# Margin comments on the collapse of an accelerated via wall

**The annotated result.** A circular via wall of initial radius $R$ carries a conserved accelerator at initial coverage $q$, with $0<q<1$. It grows inward at the speed $V=v_0+v_1\theta$, where $\theta$ is the local coverage as a fraction of a full layer. The radius reaches $r$ at the time

$$t=\frac{R-r}{v_0}-\frac{a}{v_0^2}\ln\frac{v_0R+a}{v_0r+a},\qquad a=v_1qR,\qquad qR\le r\le R .$$

Here $v_0>0$ is the speed of the bare wall and $v_1>0$ the gain at full coverage. Both are taken as constant in time and along the via.

**At "conserved".** The copper wall is derivatised: it receives its accelerator before plating, and the bath contains none. Assume further that the adsorbate floats on the growing surface, is neither buried nor desorbed, and does not move along the axis. If a full layer holds $\Gamma$ molecules per area, a unit length of wall holds $2\pi r\theta\Gamma$ molecules. Equating this to its initial value $2\pi Rq\Gamma$ gives

$$\theta=\frac{qR}{r}.$$

The coverage rises because the perimeter shrinks.

**At the integration.** Inward growth means $dr/dt=-V=-(v_0r+a)/r$. Separating the variables and reversing the limits gives

$$t=\int_r^R\frac{s\,ds}{v_0s+a},\qquad \frac{s}{v_0s+a}=\frac1{v_0}-\frac{a}{v_0(v_0s+a)} .$$

The first term of the split integrates to $(R-r)/v_0$, the second to the logarithm.

**At the division by $v_0^2$.** The formula has a finite limit for $v_0\to0$. The integrand becomes $s/a$, so $t\to(R^2-r^2)/(2a)$: the open cross-section then closes at a constant rate.

**At "what can be measured".** The quantities $v_1$ and $q$ enter the formula through their product. Times and radii therefore yield $v_0$ and $a$, and a separate value of $q$ is needed to obtain $v_1$.

The following data are made up for this exercise. Identical vias with $R=$ 2500 nm are plated for two preset times and then sectioned. The radii are rounded to the nearest ten nanometres.

| Section | Plating time (s) | Remaining radius (nm) |
|---|---:|---:|
| 1 | 200 | 1610 |
| 2 | 340 | 720 |

Each radius has a standard deviation $\sigma_r=$ 5 nm, rounding included. A separate calibration, also made up, gives $q=$ 0.1 with standard deviation $\sigma_q=$ 0.005. The three errors are independent; $R$ and the times are taken as exact. The task is to find $v_0$ and $v_1$.

**At "two equations, two unknowns".** One unknown can be eliminated. Put $x=r/R$ and $y=a/(v_0R)$. Then

$$\frac{v_0t}{R}=g(x,y)=1-x-y\ln\frac{1+y}{x+y}=\int_x^1\frac{s\,ds}{s+y},$$

where $s$ is now a scaled radius. Dividing the two readings leaves one equation for $y$:

$$\frac{t_2}{t_1}=\frac{g(x_2,y)}{g(x_1,y)}=1+\frac{\int_{x_2}^{x_1}s\,ds/(s+y)}{\int_{x_1}^{1}s\,ds/(s+y)} .$$

**At "solve for $y$".** There is at most one positive solution. The logarithmic derivative of either integral with respect to $y$ is minus a weighted mean of $1/(s+y)$. This mean exceeds $1/(x_1+y)$ in the numerator and lies below it in the denominator. The right-hand side therefore falls strictly as $y$ grows. Its limits for $y\to0$ and $y\to\infty$ give the condition for a solution:

$$\frac{1-x_2^2}{1-x_1^2}<\frac{t_2}{t_1}<\frac{1-x_2}{1-x_1} .$$

For the data the three members are 1.57, 1.70 and 2, so a solution exists.

**At the numbers.** The root is $y=$ 0.998. Back-substitution gives

- $v_0=Rg(x_1,y)/t_1=$ 2.00 nm/s,
- $a=yv_0R=$ 4990 nm²/s,
- $v_1=a/(qR)=$ 20.0 nm/s.

The smaller measured radius exceeds $qR=$ 250 nm, so both readings lie in the range of the formula.

**At "the radius has an error".** Write the formula as $t=T(r;v_0,a)$. Its derivatives follow from the integral:

$$\frac{\partial T}{\partial r}=-\frac1V,\qquad \frac{\partial T}{\partial v_0}=-A,\qquad \frac{\partial T}{\partial a}=-B,$$

$$A=\int_r^R\frac{s^2ds}{(v_0s+a)^2},\qquad B=\int_r^R\frac{s\,ds}{(v_0s+a)^2} .$$

With $u=v_0r+a$ and $u_R=v_0R+a$ these are

$$A=\frac1{v_0^3}\left[u_R-u-2a\ln\frac{u_R}{u}-\frac{a^2}{u_R}+\frac{a^2}{u}\right],\qquad B=\frac1{v_0^2}\left[\ln\frac{u_R}{u}+\frac a{u_R}-\frac au\right].$$

The times are fixed, so to first order each reading $i$ requires $A_i\,\delta v_0+B_i\,\delta a=-\delta r_i/V_i$. Solving the pair gives

$$\delta v_0=\frac1\Delta\left(-\frac{B_2}{V_1}\delta r_1+\frac{B_1}{V_2}\delta r_2\right),\qquad \delta a=\frac1\Delta\left(\frac{A_2}{V_1}\delta r_1-\frac{A_1}{V_2}\delta r_2\right),$$

with $\Delta=A_1B_2-A_2B_1$.

**At the division by $\Delta$.** The ratio $A/B$ is the mean of $s$ between $r$ and $R$ with weight $s/(v_0s+a)^2$. Extending the interval to smaller radii lowers this mean. Hence $A_1/B_1>A_2/B_2$ for $r_1>r_2$, and $\Delta>0$. As $r_2$ approaches $r_1$, $\Delta$ tends to zero and the errors grow without bound, so the two sections must be well separated.

**At the error bars.** Independent radius errors add in squares:

$$\sigma_{v_0}=\frac{\sigma_r}{\Delta}\sqrt{\frac{B_2^2}{V_1^2}+\frac{B_1^2}{V_2^2}},\qquad \sigma_a=\frac{\sigma_r}{\Delta}\sqrt{\frac{A_2^2}{V_1^2}+\frac{A_1^2}{V_2^2}} .$$

They amount to 0.12 nm/s and 200 nm²/s. For $v_1=a/(qR)$ the calibration error enters as well:

$$\sigma_{v_1}^2=\left(\frac{\sigma_a}{qR}\right)^2+\left(\frac{v_1\sigma_q}{q}\right)^2 .$$

The two contributions are 0.78 nm/s from the radii and 1.0 nm/s from the coverage. The inferred parameters are

$$v_0=(2.00\pm0.12)\ \text{nm/s},\qquad v_1=(20.0\pm1.3)\ \text{nm/s}.$$

**At "independent".** The errors of the readings are independent, but those of $v_0$ and $a$ are not. Each $\delta r_i$ moves $v_0$ and $a$ in opposite directions, as the signs above show. In the initial speed $V(R)=v_0+a/R$ these shifts partly cancel. It comes out as 4.00 nm/s with standard deviation 0.038 nm/s, a smaller relative error than that of $v_0$. It also needs no value of $q$.

**At "valid while $r\ge qR$".** At $r=qR$ the coverage reaches 1. To follow the wall to closure, add a premise: excess adsorbate then leaves the surface and $\theta$ stays at 1. The remaining radius $qR$ closes at the constant speed $v_0+v_1$, so the full collapse time is

$$t_c=\frac{R(1-q)}{v_0}-\frac{qv_1R}{v_0^2}\ln\frac{v_0+qv_1}{q(v_0+v_1)}+\frac{qR}{v_0+v_1} .$$

The inferred parameters give $t_c=$ 389 s. A bare wall with the same $v_0$ would take $R/v_0=$ 1250 s.

The collapse to closure, including the last stage at full coverage, is plotted as time against $r/R$ for the inferred $v_0$ and $v_1$, with $R=$ 2500 nm and $q=$ 0.1 held fixed. Read from right to left, the curve of the accelerated wall flattens as the wall speeds up, and below $r=qR$ it is straight; the bare wall gives a straight line throughout. The two sections lie on the accelerated curve because they were used to determine its parameters.

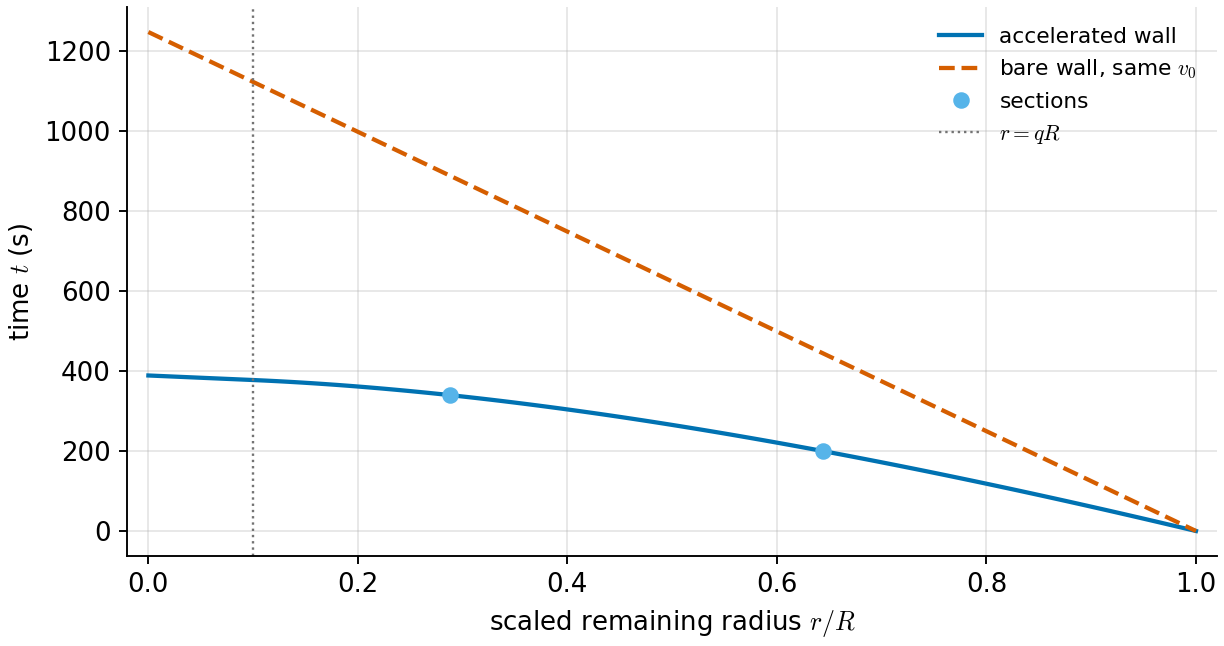

